# When is the 5007/4959 ratio really 3?

Both O III lines start from ¹D₂ and radiate as magnetic dipoles through a ³P₂ admixture of amplitude $\sin\theta$. Spin-orbit coupling $\zeta$ creates this admixture across the term gap $\Delta=6F^2/25$, where $F^2$ is a Coulomb integral. The admixture gives a line-strength ratio of $3\cos^2\theta$, or simply 3 for weak mixing.

The coloured curves and all points in this p² model add a small relativistic moment, $\kappa=\alpha^2\langle rV'\rangle/2$, with $V$ the electron's potential energy. Two-electron moment corrections are omitted, and the parameters are chosen values, not a calculation of O III.

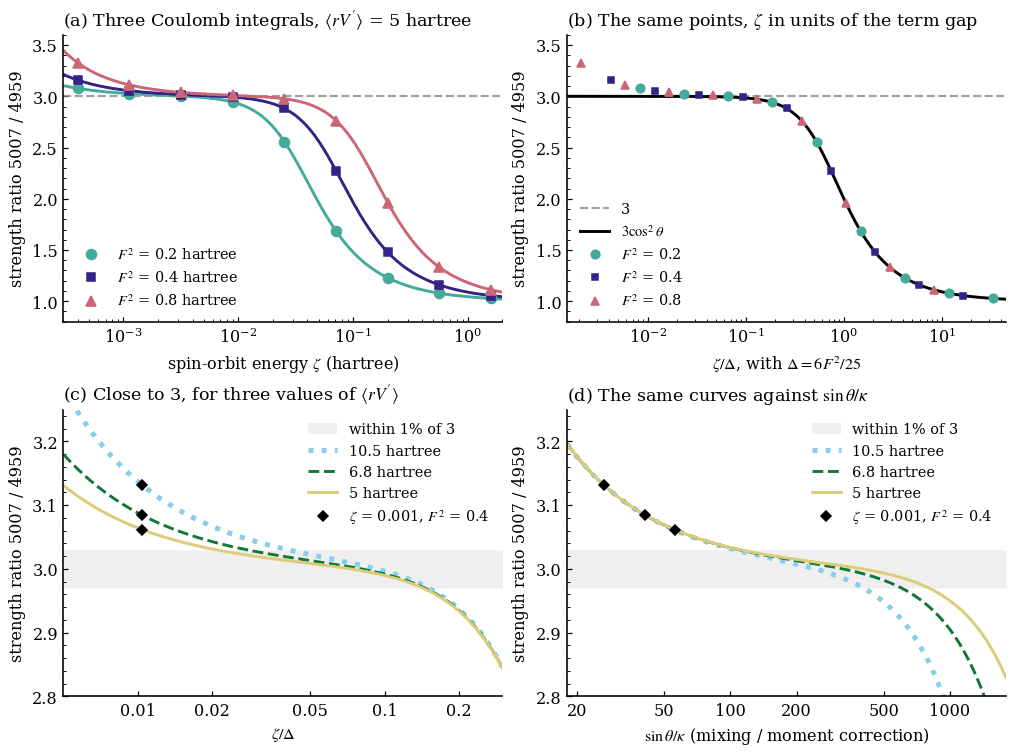

**1. On which side of (b) does $3\cos^2\theta$ fail?**

On the left, where the points rise above the black line. The admixture there is so small that the direct moment counts. It strengthens 5007 and weakens 4959.

**2. Where will plain 3 do, to within 1%?**

Follow the solid yellow curve through the grey band in (c): $\zeta/\Delta$ runs from about 0.02 to 0.14. Beyond the right-hand end, 3 fails but $3\cos^2\theta$ continues to work, as (b) shows.

**3. Why do the curves merge on the right in (c), but on the left in (d)?**

Two different errors are at work. For small $\theta$ and $\kappa/\sin\theta$,

$$\text{ratio}\approx3\left(1-\sin^2\theta+1.13\,\frac{\kappa}{\sin\theta}\right).$$

The first error depends only on $\zeta/\Delta$, the second only on the horizontal coordinate of (d). Keeping each below 1% gives a safe range for plain 3:

$$113\,\kappa\lesssim\sin\theta\lesssim0.1.$$

**4. At fixed $F^2$, how much stronger must $\zeta$ be to bring the highest diamond in (c) into the band?**

Follow its dotted curve down to the band's upper edge and divide the two $\zeta/\Delta$ values: the factor is about four. Panel (d) gives the same factor, since $\sin\theta$ is nearly proportional to $\zeta$ here. The simple ratio improves because *more* triplet is mixed in.